# Zero-field instability of an in-plane magnet with its easy axis along the current

A spin-orbit torque cell is a thin magnet on a conducting track. In the cell treated here the easy axis lies in the film plane along the current, so the injected spin polarisation is perpendicular to the stored magnetisation. Six problems lead from the equation of motion to the current at which the stored state becomes unstable, and to the state that replaces it.

## Model and conventions

SI units are used. The current and the easy axis lie along $x$, the spin polarisation along $y$ and the film normal along $z$, in a right-handed frame. The premises are these.

- The magnet is a macrospin at zero temperature, with saturation magnetisation $M_s$, thickness $d$ and unit magnetisation vector $\mathbf m$. The stored states at zero current are $\mathbf m=\pm\hat{\mathbf x}$.
- There is no applied field, no Oersted field and no field-like torque.
- The anisotropy, shape contribution included, is described by an in-plane anisotropy field $H_k$ and a hard-axis field $M_\mathrm{eff}$, with $0<H_k<M_\mathrm{eff}$.
- The current exerts a damping-like torque whose strength is the field $H_\mathrm{DL}$. Unless stated otherwise $H_\mathrm{DL}\ge0$, and the torque pushes $\mathbf m$ towards $+\hat{\mathbf y}$.

To shorten the formulas we write $H\equiv H_\mathrm{DL}$ and $M\equiv M_\mathrm{eff}$. The energy density and the effective field are

$$E=\frac{\mu_0M_s}{2}\left(-H_km_x^2+Mm_z^2\right),\qquad \mathbf H_\mathrm{eff}=-\frac{1}{\mu_0M_s}\frac{\partial E}{\partial\mathbf m}=(H_km_x,\;0,\;-Mm_z).$$

Both anisotropy fields are thus measured from the $y$ axis, where $E=0$.

Let $\gamma>0$ be the magnitude of the gyromagnetic ratio and $\alpha\ge0$ the Gilbert damping. A dot denotes the derivative with respect to $\tau=\gamma\mu_0t$, so rates have the dimension of a field. The Landau–Lifshitz–Gilbert equation with the damping-like torque is

$$\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf T=-\mathbf m\times\mathbf H_\mathrm{eff}-H\,\mathbf m\times(\mathbf m\times\hat{\mathbf y}).\tag{1}$$

Small deviations from an equilibrium obey a linear system with a $2\times2$ matrix $A$, whose eigenvalues are

$$\lambda_\pm=\tfrac12\operatorname{tr}A\pm\sqrt{\tfrac14(\operatorname{tr}A)^2-\det A}.\tag{2}$$

By Lyapunov's linearisation theorem, the equilibrium is asymptotically stable ("stable" below) if $\operatorname{tr}A<0$ and $\det A>0$. It is unstable if $\operatorname{tr}A>0$, and it is an unstable saddle if $\det A<0$.

## Problem 1. The equation of motion

(a) The track carries a current density $J$ and delivers a spin angular momentum flux $\xi\hbar J/2e$, where $\xi$ is the damping-like efficiency and $e$ the elementary charge. The magnet absorbs the part transverse to $\mathbf m$. Express $H$ in terms of $J$.

(b) Solve Eq. (1) for $\dot{\mathbf m}$ and write $\mathbf T$ in components.

(c) Find a symmetry that relates the two stored states.

**Solution.**

(a) The magnet holds an angular momentum $M_sd/\gamma$ per unit area. With $\mathbf m$ perpendicular to $\hat{\mathbf y}$, the absorbed flux divided by this angular momentum is a turning rate $\gamma\xi\hbar J/(2eM_sd)$. In Eq. (1) the same rate is $\gamma\mu_0H$, so

$$\mu_0H=\frac{\hbar\,\xi J}{2eM_sd}.\tag{3}$$

(b) Take the cross product of $\mathbf m$ with Eq. (1). Since $|\mathbf m|=1$ and $\mathbf m\cdot\dot{\mathbf m}=0$, this gives $\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf T-\alpha\dot{\mathbf m}$. Substituting back,

$$(1+\alpha^2)\,\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\mathbf T.\tag{4}$$

The anisotropy torque is $(Mm_ym_z,\,-(H_k+M)m_xm_z,\,H_km_xm_y)$ and the damping-like torque is $H(\hat{\mathbf y}-m_y\mathbf m)$. With $1-m_y^2=m_x^2+m_z^2$ their sum is

$$\begin{aligned}T_x&=m_y\,(Mm_z-Hm_x),\\T_y&=H\,(m_x^2+m_z^2)-(H_k+M)\,m_xm_z,\\T_z&=m_y\,(H_km_x-Hm_z).\end{aligned}\tag{5}$$

The two terms on the right of Eq. (4) are perpendicular to each other, so $\dot{\mathbf m}=0$ is equivalent to $\mathbf T=0$. The positions of the equilibria therefore do not depend on $\alpha$.

(c) A rotation by $\pi$ about $y$ reverses $m_x$ and $m_z$. By Eq. (5) it reverses $T_x$ and $T_z$ and leaves $T_y$ unchanged, and as a proper rotation it preserves cross products. It therefore maps solutions of Eq. (4) onto solutions, for either sign and any time dependence of $H$. Because it exchanges $+\hat{\mathbf x}$ and $-\hat{\mathbf x}$, it suffices to follow the state that starts at $+\hat{\mathbf x}$.

## Problem 2. Equilibria and the static limit

Find all equilibria at constant $H$. Up to what drive can the anisotropy torque balance the damping-like torque on the state that starts at $+\hat{\mathbf x}$?

**Solution.** Both $T_x$ and $T_z$ contain the factor $m_y$, so there are two cases.

*Case $m_y=0$.* Write $\mathbf m=(\cos\theta,0,\sin\theta)$, with $\theta$ the tilt out of the film plane. The remaining condition $T_y=0$ reads

$$H=(H_k+M)\sin\theta\cos\theta,\qquad\text{or}\qquad\sin2\theta=\frac{2H}{H_k+M}.\tag{6}$$

The damping-like torque points along $y$, yet the static response is a tilt towards $z$: the tilt produces the anisotropy torque along $-y$ that cancels it.

Equation (6) has a shallow branch, $0\le\theta<\pi/4$, which grows out of the stored state. We call this the *current-tilted state*. It also has a steep branch, $\pi/4<\theta\le\pi/2$, which grows out of the hard axis. Each branch has a partner at $\theta+\pi$ by the symmetry of Problem 1. The two branches meet at $\theta=\pi/4$, where $\sin2\theta$ reaches 1, and they cease to exist above the static torque-balance limit

$$H_s=\frac{H_k+M}{2}.\tag{7}$$

*Case $m_y\ne0$.* Now $Mm_z-Hm_x=0$ and $H_km_x-Hm_z=0$. The determinant of this homogeneous system in $(m_x,m_z)$ is $H^2-H_kM$, which vanishes when $H$ equals

$$H_c=\sqrt{H_kM}.\tag{8}$$

For $H\ne H_c$ the solution is $m_x=m_z=0$. Then $T_y=0$ as well, so the poles $\mathbf m=\pm\hat{\mathbf y}$ are equilibria at every drive.

For $H=H_c$ both equations reduce to $m_z/m_x=\sqrt{H_k/M}$. This ratio also makes $T_y$ vanish, because

$$T_y=m_x^2\,(H_k+M)\left(\frac{H_c}{M}-\sqrt{\frac{H_k}{M}}\right)=0.$$

At this one drive, a whole great circle through $\pm\hat{\mathbf y}$ consists of equilibria.

## Problem 3. Stability of the current-tilted state

(a) Linearise the motion about an equilibrium with $m_y=0$.

(b) Find the drive at which the current-tilted state becomes unstable, and compare it with $H_s$.

(c) Interpret the threshold in terms of energy, and decide whether the steep branch can be stable.

**Solution.**

(a) Let $\mathbf m_0=(\cos\theta,0,\sin\theta)$ and $\mathbf e=(-\sin\theta,0,\cos\theta)$. To first order $\mathbf m=\mathbf m_0+u\,\mathbf e+v\,\hat{\mathbf y}$, where $u$ is a change of tilt and $v=m_y$.

The $y$ component of the torque is $H-\tfrac12(H_k+M)\sin2(\theta+u)$. Its zeroth order vanishes by Eq. (6), which leaves $T_y=-K_\theta u$. The component along $\mathbf e$ is $-T_x\sin\theta+T_z\cos\theta$. Its two terms in $H$ cancel, which leaves $\mathbf T\cdot\mathbf e=K_yv$. The two stiffness fields are

$$K_\theta=(H_k+M)\cos2\theta,\qquad K_y=H_k\cos^2\theta-M\sin^2\theta.\tag{9}$$

Using $\mathbf m_0\times\mathbf e=-\hat{\mathbf y}$ and $\mathbf m_0\times\hat{\mathbf y}=\mathbf e$ in Eq. (4),

$$\begin{pmatrix}\dot u\\\dot v\end{pmatrix}=\frac{1}{1+\alpha^2}\begin{pmatrix}-\alpha K_\theta&K_y\\-K_\theta&-\alpha K_y\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}.$$

The trace and determinant are

$$\operatorname{tr}A=-\frac{\alpha\,(K_\theta+K_y)}{1+\alpha^2},\qquad\det A=\frac{K_\theta K_y}{1+\alpha^2}.\tag{10}$$

The drive does not appear explicitly. It acts on the stability through the tilt, which changes the stiffnesses.

(b) On the shallow branch $\cos2\theta>0$, and Eq. (6) gives

$$K_\theta=\sqrt{(H_k+M)^2-4H^2}>0.\tag{11}$$

The double-angle formulas turn Eq. (9) into $K_y=\tfrac12[K_\theta-(M-H_k)]$. Multiplying and dividing by $K_\theta+M-H_k$,

$$K_y=\frac{2\,(H_kM-H^2)}{K_\theta+M-H_k}.\tag{12}$$

The denominator is positive because $M>H_k$, so $K_y$ changes sign at $H=H_c$.

For $H<H_c$ both stiffnesses are positive, and the state is stable for any $\alpha>0$. For $\alpha=0$ the eigenvalues are imaginary, and small deviations oscillate at the frequency

$$f=\frac{\gamma\mu_0}{2\pi}\sqrt{K_\theta K_y},\tag{13}$$

which falls to zero as $H\to H_c$.

For $H_c<H<H_s$ the determinant is negative, and the state is a saddle for every $\alpha\ge0$. The threshold is therefore $H_c$, independent of the damping. The tilt at threshold follows from $K_y=0$:

$$\tan\theta_c=\sqrt{H_k/M}.\tag{14}$$

This angle is below $\pi/4$, and the threshold is below the static limit, since

$$H_s-H_c=\tfrac12\left(\sqrt M-\sqrt{H_k}\right)^2>0.$$

Between $H_c$ and $H_s$ the torques still balance, but the balance is unstable.

(c) Along the meridian that joins $\mathbf m_0$ to the poles, $\mathbf m=\sqrt{1-v^2}\,\mathbf m_0+v\,\hat{\mathbf y}$, and the energy density is

$$E=-\frac{\mu_0M_s}{2}\,K_y\,(1-v^2).$$

For $K_y>0$ the tilted state is the lowest point of this meridian, and for $K_y<0$ it is the highest. The instability sets in when the current has lifted the magnet to the energy of the $y$ axis, $E=0$.

For $\pi/4\le\theta\le\pi/2$ we have $K_\theta\le0$, and hence $K_y<0$. The trace in Eq. (10) is then positive for $\alpha>0$, so the steep branch, including its meeting point with the shallow one, is unstable.

## Problem 4. Stability of the state along the spin polarisation

Linearise the motion about $\mathbf m=p\,\hat{\mathbf y}$, with $p=\pm1$. Which equilibria are stable below and above $H_c$?

**Solution.** To first order $m_y=p$, and Eq. (5) gives $T_x=p(Mm_z-Hm_x)$ and $T_z=p(H_km_x-Hm_z)$. Also $\mathbf m\times\mathbf T=p\,(T_z,0,-T_x)$. Equation (4) becomes

$$\begin{pmatrix}\dot m_x\\\dot m_z\end{pmatrix}=\frac{1}{1+\alpha^2}\begin{pmatrix}-pH+\alpha H_k&pM-\alpha H\\pH_k+\alpha H&-pH-\alpha M\end{pmatrix}\begin{pmatrix}m_x\\m_z\end{pmatrix},$$

with

$$\operatorname{tr}A=-\frac{2pH+\alpha\,(M-H_k)}{1+\alpha^2},\qquad\det A=\frac{H^2-H_kM}{1+\alpha^2}.\tag{15}$$

For $H<H_c$ the determinant is negative, so both poles are saddles.

For $H>H_c$ the determinant is positive and the trace decides. At $+\hat{\mathbf y}$ the trace is negative for every $\alpha\ge0$, so this pole is stable. Without damping its eigenvalues are $\lambda_\pm=-H\pm H_c$: the anisotropy drives the magnet away from the pole at the rate $H_c$, and the damping-like torque pulls it back at the rate $H$.

At $-\hat{\mathbf y}$ the trace is positive if $2H>\alpha(M-H_k)$. This holds for all $H>H_c$ provided that

$$\alpha<\alpha_\mathrm{max}=\frac{2H_c}{M-H_k}.\tag{16}$$

For $H\ne H_c$, the equilibria found in Problem 2 are the two poles and the two branches of Eq. (6) with their partners. For $0<\alpha<\alpha_\mathrm{max}$ the steep branch is unstable wherever it exists, and the others behave as follows.

| Drive | Current-tilted states | $+\hat{\mathbf y}$ | $-\hat{\mathbf y}$ |
|---|---|---|---|
| $0\le H<H_c$ | stable | saddle | saddle |
| $H_c<H<H_s$ | saddle | stable | unstable |
| $H>H_s$ | absent | stable | unstable |

The pole $+\hat{\mathbf y}$ gains stability at the same drive at which the tilted states lose it. At that drive they are joined by the great circle of equilibria from Problem 2, whose slope $m_z/m_x$ equals $\tan\theta_c$.

## Problem 5. Response to a current step without damping

The linear analysis describes the neighbourhood of each equilibrium. To follow the whole motion, set $\alpha=0$, start at $\mathbf m=\hat{\mathbf x}$ and switch on a constant $H>0$ at $t=0$. For which $H$ does the magnet go to $+\hat{\mathbf y}$, and how long does it take to reach a given $m_y$?

**Solution.** With $\alpha=0$ the equation of motion is $\dot{\mathbf m}=\mathbf T$. The common factor $m_y$ in $T_x$ and $T_z$ can be absorbed into a new variable $s$, defined by $\dot s=m_y$ and $s(0)=0$. The equations for $m_x$ and $m_z$ are then satisfied by the solution of the linear system

$$\frac{dm_x}{ds}=Mm_z-Hm_x,\qquad\frac{dm_z}{ds}=H_km_x-Hm_z.$$

Introduce the dimensionless quantities $w=H_cs$, $h=H/H_c$ and $r=H_k/M<1$. The solution with $m_x=1$ and $m_z=0$ at $w=0$ is

$$m_x=e^{-hw}\cosh w,\qquad m_z=\sqrt r\,e^{-hw}\sinh w.\tag{17}$$

Normalisation gives $m_y^2=1-G(w)$, where $G=m_x^2+m_z^2$ is

$$G(w)=\frac{1+r}{4}\left[e^{2(1-h)w}+e^{-2(1+h)w}\right]+\frac{1-r}{2}\,e^{-2hw}.\tag{18}$$

Comparing the derivative of $G$ with Eq. (5) shows that $\dot m_y=-\tfrac12H_c\,G'(w)$. At the start $G=1$ and $G'=-2h$, so $m_y$ becomes positive and $w$ begins to grow. All coefficients in Eq. (18) are positive, so $G$ is convex. The sign of $1-h$ in the first exponent decides what follows.

*Below threshold, $h<1$.* The first exponential grows without bound. Hence $G$ passes through a single minimum, where $m_y$ peaks, and returns to 1 at a finite $w_1$. There $m_y=0$ and $\dot m_y<0$, so $m_y$ turns negative and $w$ runs back to zero. The orbit is closed. By Eq. (17), $m_x$ stays positive all along it.

*At threshold, $h=1$.* Now $G$ falls monotonically to $(1+r)/4$, and $m_z/m_x$ tends to $\sqrt r$. The magnet approaches a point on the great circle of equilibria.

*Above threshold, $h>1$.* All three exponentials decay, so $G$ falls monotonically to zero and $\mathbf m\to+\hat{\mathbf y}$. Since $dw/dt=\gamma\mu_0H_c\,m_y$, the time needed to reach a value $m_y=m_f<1$ is

$$t_f=\frac{1}{\gamma\mu_0H_c}\int_0^{w_f}\frac{dw}{\sqrt{1-G(w)}},\qquad G(w_f)=1-m_f^2.\tag{19}$$

The integral converges at its lower end because $1-G\approx2hw$ there.

The undamped step response thus has the same threshold as the linear analysis. For a macrospin at zero temperature with $0<H_k<M_\mathrm{eff}$, no applied or Oersted field and no field-like torque, the current-tilted state loses stability to the state along the spin polarisation at

$$\boxed{H_\mathrm{DL}=H_c=\sqrt{H_kM_\mathrm{eff}}\;<\;\frac{H_k+M_\mathrm{eff}}{2}}$$

The exchange of stability holds for any $\alpha>0$, and the passage from $\hat{\mathbf x}$ to $+\hat{\mathbf y}$ after a step has been derived for $\alpha=0$. By Eq. (3), the threshold current density is

$$J_c=\frac{2e\,M_sd}{\hbar\,\xi}\,\mu_0\sqrt{H_kM_\mathrm{eff}}.\tag{20}$$

## Problem 6. An elongated Co nanomagnet on Pt

An elongated Co nanomagnet lies on a Pt track with its long axis along the current, and $\mu_0H_k$ = 80 mT. Model the cell with the following assumed parameters. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Hard-axis field $\mu_0M_\mathrm{eff}$ | 1.0 T |
| Saturation magnetisation $M_s$ | 1.2 × 10⁶ A/m |
| Magnet thickness $d$ | 1.5 nm |
| Damping-like efficiency $\xi$ | 0.15 |
| Gilbert damping $\alpha$ | 0.05 |
| $g$ factor, with $\gamma=g\mu_B/\hbar$ and $\mu_B$ the Bohr magneton | 2 |
| Track width | 100 nm |
| Track thickness | 5 nm |

Take the current to flow uniformly in the track, with none in the magnet.

(a) Find the threshold field, tilt, current density and current, and compare with the static limit.

(b) Follow the tilted state as the drive rises through the threshold.

(c) With the damping set to zero, find the response to steps of $h$ = 0.9 and $h$ = 1.2.

(d) Can a pulse above threshold write a chosen bit?

**Solution.**

(a) The anisotropy ratio is $r$ = 0.080, so the premise $H_k<M_\mathrm{eff}$ is met. Equations (8) and (14) give

$\mu_0H_c$ = **283 mT** at a tilt of $\theta_c$ = 15.8°.

By Eq. (20), the threshold current density is $J_c$ = **1.03 × 10⁹ A/cm²**. Multiplying by the cross-section of the track gives a current of 5.16 mA.

The static limit of Eq. (7) is $\mu_0H_s$ = 540 mT, which corresponds to 1.97 × 10⁹ A/cm². An estimate from torque balance alone would overstate the threshold by the factor $H_s/H_c=(1+r)/(2\sqrt r)$ = 1.91.

Equation (16) gives $\alpha_\mathrm{max}$ = 0.615. The assumed damping is smaller, so the table of Problem 4 applies and $+\hat{\mathbf y}$ is the single stable equilibrium above threshold.

(b) Equations (6) and (11) to (13) give the following values, where $f$ is the undamped frequency.

| $h$ | $\mu_0H$ (mT) | $\theta$ (degrees) | $\mu_0K_\theta$ (mT) | $\mu_0K_y$ (mT) | $f$ (GHz) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 1080 | 80.0 | 8.23 |
| 0.5 | 141 | 7.59 | 1042 | 61.2 | 7.07 |
| 0.9 | 255 | 14.1 | 952 | 16.2 | 3.48 |
| 1 | 283 | 15.8 | 920 | 0 | 0 |
| 1.2 | 339 | 19.5 | 840 | -40.0 | none (saddle) |

At threshold, the stiffness against further tilt still has 85.2 % of its zero-current value, while the stiffness towards $y$ has vanished. In the last row the drive is below the static limit, but $K_y$ is negative. With the assumed damping, Eqs. (2) and (10) show that the unstable mode grows there with the time constant $1/(\gamma\mu_0\lambda_+)$ = 34.6 ps.

The stiffness $K_y$ crosses zero at $\mu_0H_c$ = 283 mT, well before $K_\theta$ vanishes at the static limit $\mu_0H_s$ = 540 mT. The figure follows both stiffnesses of the current-tilted state, Eqs. (11) and (12), as the drive rises at fixed $\mu_0H_k$ = 80 mT and $\mu_0M_\mathrm{eff}$ = 1.0 T. Between the two marked drives they have opposite signs, so the state still exists but is a saddle.

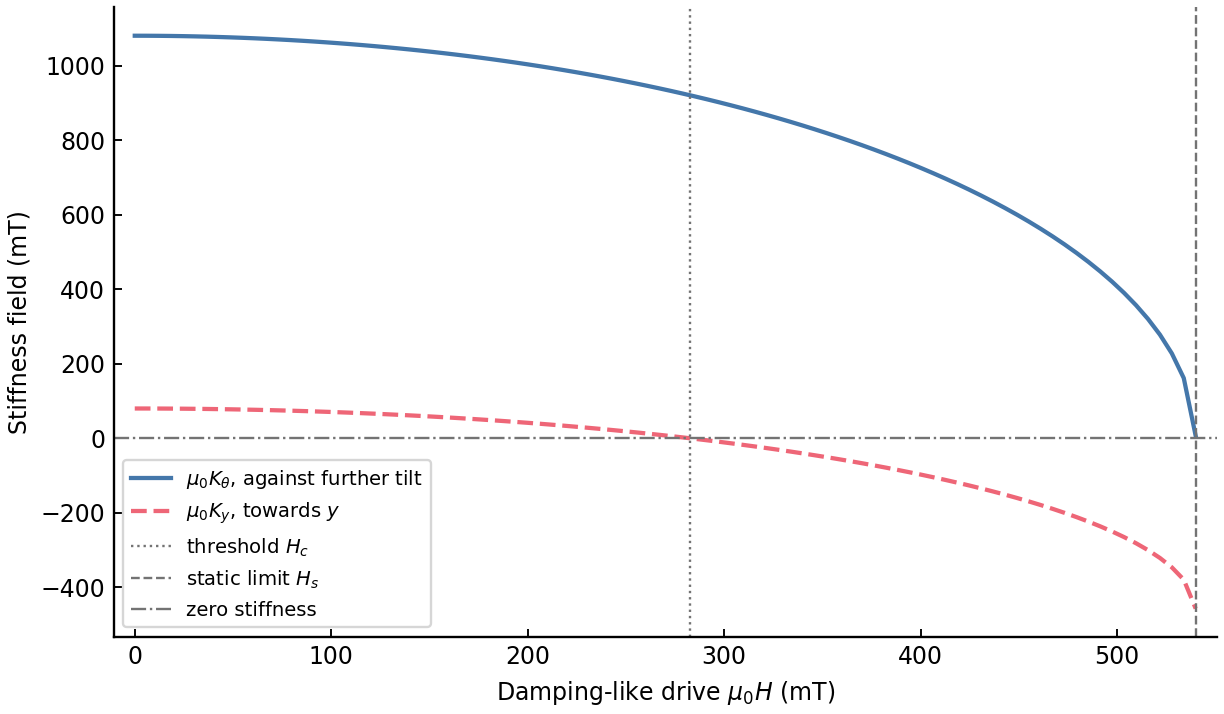

(c) For $h$ = 0.9, the minimum of Eq. (18) gives a peak value $m_y$ = 0.777. The magnet swings out to this value and comes back on a closed orbit, without $m_x$ changing sign.

For $h$ = 1.2, which takes a current of 6.19 mA, the magnet moves to $+\hat{\mathbf y}$. For a target $m_f$ = 0.99, Eq. (19) gives $w_f$ = 6.52 and $t_f$ = 148 ps.

(d) It cannot. By the symmetry of Problem 1, a pulse that takes $+\hat{\mathbf x}$ to $-\hat{\mathbf x}$ also takes $-\hat{\mathbf x}$ to $+\hat{\mathbf x}$, and a pulse that preserves one stored state preserves the other. No waveform of either polarity gives a final bit that is independent of the initial one. In the undamped step above threshold, both stored states approach the same point $+\hat{\mathbf y}$, which by Eq. (15) is a saddle once the current is off.

The current of 5.16 mA, at which $\mu_0H_\mathrm{DL}$ reaches 283 mT, is therefore the current at which the model cell stops having two stable states and has a single one along the spin polarisation.